\section*{Pair energies of the $5d_{5/2}$ subshell in highly charged gold}

\subsection*{Problem}

A gold ion is modelled as a closed core Au$^{19+}$, in which the shells of principal quantum numbers 1 to 4 are filled, plus $n$ electrons in the subshell $5d_{5/2}$. All other subshells are empty. The premises are pure $jj$ coupling, no mixing with other configurations, and orbitals that are the same for every $n$. For a subshell of half-integer angular momentum $j\ge 3/2$ the Hamiltonian, counted from the energy of the core, is
\begin{equation}\label{eq:H}
H=\varepsilon\hat n+V,\qquad V=\sum_{J=0,2,\dots,2j-1}V_J\sum_M A^\dagger_{JM}A_{JM}.
\end{equation}
Here $\hat n$ counts the electrons, and $A^\dagger_{JM}$ creates a normalised pair of angular momentum $J$ from the empty subshell $|0\rangle$. The one-electron energy $\varepsilon$ and the real pair energies $V_J$ are unknown and independent of $n$. A level of seniority $v$ is written $E(n,v,J)$. The level of lowest seniority, with $v_{\min}=0$ for even $n$ and $v_{\min}=1$ for odd $n$, is written $E(n,v_{\min})$.

The following data are made for this exercise, in the form in which a single-configuration calculation would give them; the parameters drawn from them belong to the model. The removal energies $I_n=E(n-1,v_{\min})-E(n,v_{\min})$ are
\begin{center}
\begin{tabular}{c|cccccc}
$n$ & 1 & 2 & 3 & 4 & 5 & 6\\ \hline
$I_n$ (eV) & 345.03 & 320.77 & 306.11 & 281.91 & 267.08 & 242.96
\end{tabular}
\end{center}
and three level intervals are
\begin{equation}
\begin{aligned}
D_2&=E(2,2,2)-E(2,2,4)=1.218\ \mathrm{eV},\\
D_3&=E(3,3,\tfrac32)-E(3,3,\tfrac92)=1.809\ \mathrm{eV},\\
D_4&=E(4,2,2)-E(4,2,4)=1.203\ \mathrm{eV}.
\end{aligned}
\end{equation}
The errors are independent and Gaussian with zero mean. Their standard deviation is $\sigma=0.05$ eV for each $I_n$ and $\tau=0.01$ eV for each $D_n$.

\begin{enumerate}
\item[(a)] Find the conditions under which $V$ conserves seniority, and count them.
\item[(b)] Derive the dependence of the levels on $n$, and express the data through the parameters.
\item[(c)] Infer $\varepsilon$, $V_0$, $V_2$ and $V_4$.
\item[(d)] Carry the errors of the data through to the parameters.
\item[(e)] Test the model, and predict the place of the lowest-seniority level in the spectra for $n=2,3,4$.
\end{enumerate}

\subsection*{Solution (a): conservation of seniority}

Let $c^\dagger_m$ create an electron with projection $m$, and put $\Omega=j+\frac12$. The quasispin operators
\begin{equation}
S_+=\sum_{m>0}(-1)^{j-m}c^\dagger_mc^\dagger_{-m},\qquad S_-=S_+^\dagger,\qquad S_0=\tfrac12(\hat n-\Omega)
\end{equation}
are rotational scalars and obey $[S_+,S_-]=2S_0$ and $[S_0,S_\pm]=\pm S_\pm$. A state of $v$ electrons that is annihilated by $S_-$ starts a multiplet of quasispin $S=(\Omega-v)/2$, which $S_+$ continues through $n=v,v+2,\dots,2j+1-v$. This defines the seniority $v$, and conserving it means commuting with $\mathbf S^2$.

Since $[S_-,c^\dagger_m]=\pm c_{-m}$, the electron operators form quasispin doublets. The interaction is quartic in them and commutes with $S_0$. It is therefore a sum of zero components of quasispin tensors of ranks $K=0,1,2$:
\begin{equation}
V=V^{(0)}+V^{(1)}+V^{(2)}.
\end{equation}

\emph{Rank 1.} A quasispin rotation by $\pi$ about the $y$ axis multiplies $V^{(K)}$ by $(-1)^K$. It commutes with the angular momentum and exchanges creation with annihilation operators, so it turns $A^\dagger_{JM}$ into $\pm A_{J,-M}$. Subtracting the rotated interaction from $V$ gives
\begin{equation}
V^{(1)}=\tfrac12\sum_JV_J\sum_M[A^\dagger_{JM},A_{JM}].
\end{equation}
The right side is a scalar of at most second degree in the electron operators and hence linear in $\hat n$. Being of rank 1, it is a multiple of $S_0$, so $V^{(1)}=\lambda S_0$.

\emph{Rank 2.} This tensor is fixed by its top component $Q=[S_+,[S_+,V]]$, a scalar built from four creation operators. The single pair state with $J=0$ is $S_+|0\rangle$, so a four-electron state with $J=0$ has components of seniority 0 and 4 and none of seniority 2. Thus
\begin{equation}
Q=\kappa S_+^2+Q_4,\qquad S_-Q_4|0\rangle=0.
\end{equation}
If $Q_4=0$, then $V^{(2)}$ is a multiple of $3S_0^2-\mathbf S^2$, whose top component is proportional to $S_+^2$. In that case
\begin{equation}\label{eq:W}
V=W+\lambda S_0+\mu S_0^2,
\end{equation}
where $\mu$ is a number and $W$ commutes with all three quasispin components. Seniority is then conserved.

To treat $Q_4\ne0$, apply $V$ to the three-electron state $S_+c^\dagger_m|0\rangle$, which has $v=1$ and $J=j$. The ladder relations of a rank-2 tensor give $[S_-,Q]=4[S_+,V^{(2)}]$, and both $V$ and $S_-$ annihilate $c^\dagger_m|0\rangle$. Therefore
\begin{equation}
\begin{aligned}
VS_+c^\dagger_m|0\rangle&=\lambda S_+c^\dagger_m|0\rangle-\tfrac14S_-Q\,c^\dagger_m|0\rangle\\
&=\lambda' S_+c^\dagger_m|0\rangle\mp\tfrac14c_{-m}Q_4|0\rangle,
\end{aligned}
\end{equation}
where $\lambda'$ absorbs the term in $\kappa$. The last state has three electrons and $J=j$, and $S_-$ annihilates it, so it has $v=3$. It cannot vanish for every $m$, because $\sum_m\|c_mQ_4|0\rangle\|^2=4\|Q_4|0\rangle\|^2$. Hence $V$ conserves seniority if and only if
\begin{equation}\label{eq:cond}
\langle j^3,v=3,J=j\,|\,V\,|\,j^3,v=1,J=j\rangle=0
\end{equation}
for every state of seniority 3 with $J=j$.

\emph{Number of conditions.} The state $Q_4|0\rangle$ is linear in the $V_J$. Every four-electron state with $v=4$ and $J=0$ can be reached: commuting its creation operator twice with $S_-$ yields an interaction of the form in \eqref{eq:H}, apart from terms at most linear in $\hat n$. The number of independent conditions is therefore $N_0-1$, where $N_0$ counts the $J=0$ states of $j^4$.

Shift the projections $m_1>m_2>m_3>m_4$ of a determinant by $-\frac32,-\frac12,\frac12,\frac32$. This preserves $M$ and maps the determinants one to one on the states of four bosons of spin $j-\frac32$. By Hermite's reciprocity law, their scalars are as many as the invariants of degree $2j-3$ of a binary quartic form. Those invariants are freely generated by one of degree 2 and one of degree 3. So $N_0$ is the number of solutions of $2p+3q=2j-3$ in non-negative integers. Since $2j-3$ is even, $q$ is even, and with $\lfloor x\rfloor$ for the integer part,
\begin{equation}
N_0-1=\left\lfloor\frac{2j-3}{6}\right\rfloor .
\end{equation}
There is no condition for $j=\frac32,\frac52,\frac72$, and there is one for $j=\frac92$. In $5d_{5/2}$, equation \eqref{eq:cond} holds whatever the pair energies are.

\subsection*{Solution (b): the levels}

In \eqref{eq:W} the eigenvalue $w(v,J)$ of $W$ is the same along a quasispin multiplet. Multiplets that share $v$ and $J$ are chosen to diagonalise $W$. The remaining terms of $H$ form a quadratic polynomial $f(n)$, so $E(n,v,J)=w(v,J)+f(n)$. It follows that
\begin{equation}\label{eq:const}
E(n,v,J)-E(n,v_{\min})\quad\text{is the same for } n=v,v+2,\dots,2j+1-v.
\end{equation}
For the lowest seniority, $w$ takes one value for even $n$ and one for odd $n$. The alternation can be written with $\lfloor n/2\rfloor$, and the values $0$ at $n=0$ and $\varepsilon$ at $n=1$ leave
\begin{equation}\label{eq:low}
E(n,v_{\min})=n\varepsilon+a\,\frac{n(n-1)}{2}+b\left\lfloor\frac n2\right\rfloor .
\end{equation}

Now take $j=\frac52$. The case $n=2$ gives $a+b=V_0$. In the full subshell each pair state is occupied once, so $15a+3b=V_0+5V_2+9V_4$. With
\begin{equation}
\bar V=\frac{5V_2+9V_4}{14},\qquad d=V_2-V_4,
\end{equation}
these relations become
\begin{equation}\label{eq:inv}
V_0=a+b,\qquad \bar V=\frac{6a+V_0}{7},\qquad V_2=\bar V+\frac{9d}{14},\qquad V_4=\bar V-\frac{5d}{14}.
\end{equation}

For $n=3$, the determinants with $M=\frac92,\frac72,\frac52,\frac32,\frac12$ number $1,1,2,3,3$. The levels are thus $J=\frac52$ with $v=1$, and $J=\frac32,\frac92$ with $v=3$. Equation \eqref{eq:low} gives
\begin{equation}
E(3,1,\tfrac52)=3\varepsilon+\tfrac23V_0+\tfrac56V_2+\tfrac32V_4 .
\end{equation}
In a determinant, the pair $(m,m')$ contributes $\sum_J2\langle jm\,jm'|J,m+m'\rangle^2V_J$ to the mean energy. The state $J=M=\frac92$ is the determinant $(\frac52,\frac32,\frac12)$. Its two pairs containing $m=\frac52$ contribute $V_4$ each, and the third contributes $(9V_2+5V_4)/14$. The level $J=\frac32$ follows from the trace of $V$ over all three-electron determinants, which is $4(V_0+5V_2+9V_4)$ because each pair occurs in four of them. The results are
\begin{equation}\label{eq:three}
E(3,3,\tfrac92)=3\varepsilon+\frac{9V_2+33V_4}{14},\qquad
E(3,3,\tfrac32)=3\varepsilon+\frac{15V_2+6V_4}{7}.
\end{equation}

Equations \eqref{eq:const}, \eqref{eq:low} and \eqref{eq:three} express the data as
\begin{equation}\label{eq:data}
\begin{aligned}
I_n&=-(\varepsilon+2a)-(n-3)a &&(n=1,3,5),\\
I_n&=-(\varepsilon+3a+b)-(n-4)a &&(n=2,4,6),\\
D_2&=D_4=d,\qquad D_3=\tfrac32d .
\end{aligned}
\end{equation}
The removal energies fix $\varepsilon$, $V_0$ and $\bar V$ but do not contain $d$. The intervals are needed to separate $V_2$ from $V_4$.

\subsection*{Solution (c): the parameters}

For the stated errors, the maximum-likelihood estimate minimises $\chi^2$, the sum of the squared residuals divided by their variances. By \eqref{eq:data} the $I_n$ lie on two parallel lines, each sampled at the abscissae $-2,0,2$. These sum to zero, so the normal equations decouple. The central values of the lines are the means $\bar I_{\rm o}=(I_1+I_3+I_5)/3$ and $\bar I_{\rm e}=(I_2+I_4+I_6)/3$, and
\begin{equation}\label{eq:est}
a=\frac{I_1-I_5+I_2-I_6}{8},\qquad V_0=\bar I_{\rm o}-\bar I_{\rm e},\qquad
\varepsilon=-\bar I_{\rm o}-2a,\qquad b=V_0-a .
\end{equation}
The intervals are fitted with the coefficients $1,\frac32,1$, whose squares sum to $17/4$:
\begin{equation}\label{eq:d}
d=\frac{4D_2+6D_3+4D_4}{17}.
\end{equation}
The data give $\bar I_{\rm o}=306.073$ eV, $\bar I_{\rm e}=281.880$ eV and $\bar V=20.145$ eV. With \eqref{eq:inv}, and with the standard deviations derived in (d), the parameters are
\begin{equation}
\begin{aligned}
a&=(19.470\pm0.013)\ \mathrm{eV}, & V_0&=(24.193\pm0.041)\ \mathrm{eV},\\
b&=(4.723\pm0.043)\ \mathrm{eV}, & V_2&=(20.921\pm0.013)\ \mathrm{eV},\\
d&=(1.208\pm0.005)\ \mathrm{eV}, & V_4&=(19.713\pm0.012)\ \mathrm{eV},\\
\varepsilon&=(-345.013\pm0.038)\ \mathrm{eV}.
\end{aligned}
\end{equation}

\subsection*{Solution (d): propagation of the errors}

Every estimate is linear in the data. For independent data $y_i$ with standard deviations $\sigma_i$,
\begin{equation}
\operatorname{cov}\Big(\sum_i\alpha_iy_i,\sum_i\beta_iy_i\Big)=\sum_i\alpha_i\beta_i\sigma_i^2 .
\end{equation}
The coefficient vectors of $\bar I_{\rm o}$, $\bar I_{\rm e}$, $a$ and $d$ are mutually orthogonal. These four quantities are therefore uncorrelated, with variances $\sigma^2/3$, $\sigma^2/3$, $\sigma^2/16$ and $4\tau^2/17$. Equations \eqref{eq:est} and \eqref{eq:inv} then give
\begin{equation}
\begin{aligned}
\operatorname{var}V_0&=\tfrac23\sigma^2, &
\operatorname{var}\varepsilon&=\left(\tfrac13+\tfrac4{16}\right)\sigma^2=\tfrac7{12}\sigma^2,\\
\operatorname{var}b&=\left(\tfrac23+\tfrac1{16}\right)\sigma^2=\tfrac{35}{48}\sigma^2, &
\operatorname{var}\bar V&=\tfrac1{49}\left(\tfrac{36}{16}+\tfrac23\right)\sigma^2=\tfrac5{84}\sigma^2 .
\end{aligned}
\end{equation}
Since $\bar V$ and $d$ come from separate data,
\begin{equation}
\begin{aligned}
\operatorname{var}V_2&=\operatorname{var}\bar V+\left(\tfrac9{14}\right)^2\operatorname{var}d,\\
\operatorname{var}V_4&=\operatorname{var}\bar V+\left(\tfrac5{14}\right)^2\operatorname{var}d,\\
\operatorname{cov}(V_2,V_4)&=\operatorname{var}\bar V-\tfrac9{14}\cdot\tfrac5{14}\operatorname{var}d .
\end{aligned}
\end{equation}
The shared error of $\bar V$ gives $V_2$ and $V_4$ a correlation coefficient of 0.92. It cancels in their difference, whose standard deviation is 0.005 eV, smaller than that of either pair energy.

Systematic errors pass through the same linear formulas. Adding a constant $\delta$ to every $I_n$ changes $\varepsilon$ by $-\delta$ and leaves the pair energies unchanged. Adding a drift $(n-1)\eta$ changes $a$, and with it all three $V_J$, by $-\eta$, while $\varepsilon$, $b$ and $d$ stay the same. Both errors have the form of terms in \eqref{eq:data}, so neither changes the residuals.

\subsection*{Solution (e): test and predictions}

Nine data and four parameters leave five degrees of freedom. The residuals lie in the space spanned by five orthogonal combinations of the data that vanish under \eqref{eq:data}. Dividing the square of each by its variance gives the minimum
\begin{equation}
\begin{aligned}
\chi^2={}&\frac{(I_1-2I_3+I_5)^2}{6\sigma^2}+\frac{(I_2-2I_4+I_6)^2}{6\sigma^2}+\frac{(I_1-I_5-I_2+I_6)^2}{4\sigma^2}\\
&+\frac{(D_2-D_4)^2}{2\tau^2}+\frac{(4D_3-3D_2-3D_4)^2}{34\tau^2}=4.65.
\end{aligned}
\end{equation}
The first three terms test \eqref{eq:low}, the fourth tests \eqref{eq:const}, and the fifth tests \eqref{eq:three}. For $j=\frac52$ the five combinations vanish for any choice of pair energies, so they test the premises behind \eqref{eq:H}. The $\chi^2$ distribution with five degrees of freedom exceeds the value found with probability 0.46. The data are consistent with the model.

The six removal energies are compared in the figure with the two parallel lines of \eqref{eq:data}, drawn with the fitted $\varepsilon$, $a$ and $b$. Both lines fall by $a=19.470$ eV per electron, and the line for even $n$ lies $b=4.723$ eV below that for odd $n$. The data alternate between them, and the largest residual, 0.053 eV at $n=5$, is close to $\sigma$ and too small to be seen on this scale.

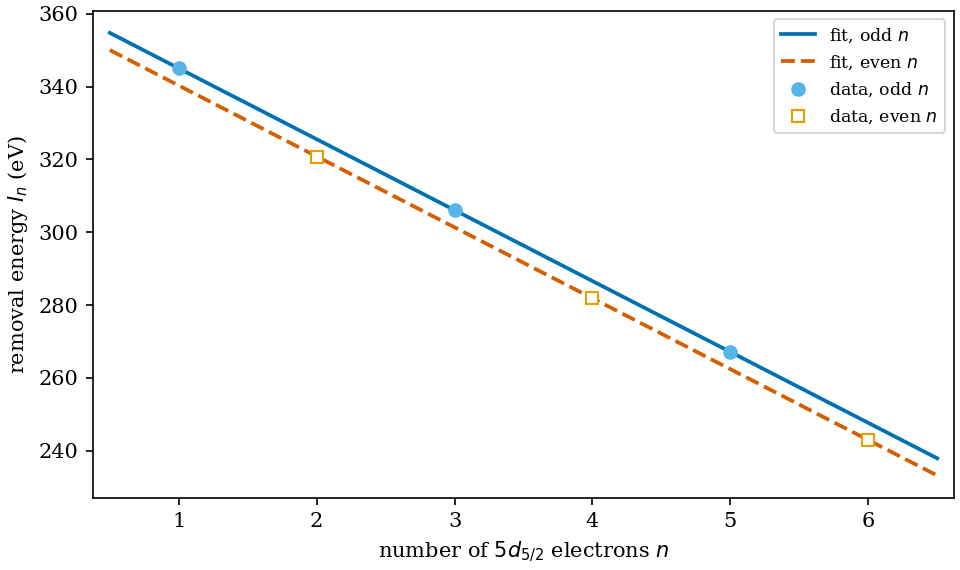

The intervals between different seniorities follow from \eqref{eq:const}, \eqref{eq:inv} and \eqref{eq:three}:
\begin{equation}
\begin{aligned}
G_{\rm e}&=E(2,0,0)-E(2,2,4)=E(4,0,0)-E(4,2,4)=\tfrac67b+\tfrac5{14}d,\\
G_{\rm o}&=E(3,1,\tfrac52)-E(3,3,\tfrac92)=\tfrac47b+\tfrac37d .
\end{aligned}
\end{equation}
The estimate \eqref{eq:d} of $d$ is uncorrelated with $b$, so
\begin{equation}
\operatorname{var}G_{\rm e}=\tfrac{15}{28}\sigma^2+\left(\tfrac5{14}\right)^2\operatorname{var}d,\qquad
\operatorname{var}G_{\rm o}=\tfrac5{21}\sigma^2+\left(\tfrac37\right)^2\operatorname{var}d .
\end{equation}
The predictions are $G_{\rm e}=(4.480\pm0.037)$ eV and $G_{\rm o}=(3.217\pm0.024)$ eV. They contain neither $\varepsilon$ nor $a$ and are thus unaffected by $\delta$ and $\eta$. Since $G_{\rm e}>d>0$ and $G_{\rm o}>\frac32d$, the levels of the model rise in the order $J=4,2,0$ for $n=2$ and $n=4$, and in the order $J=\frac92,\frac32,\frac52$ for $n=3$. In each of these three configurations the level of lowest seniority lies highest.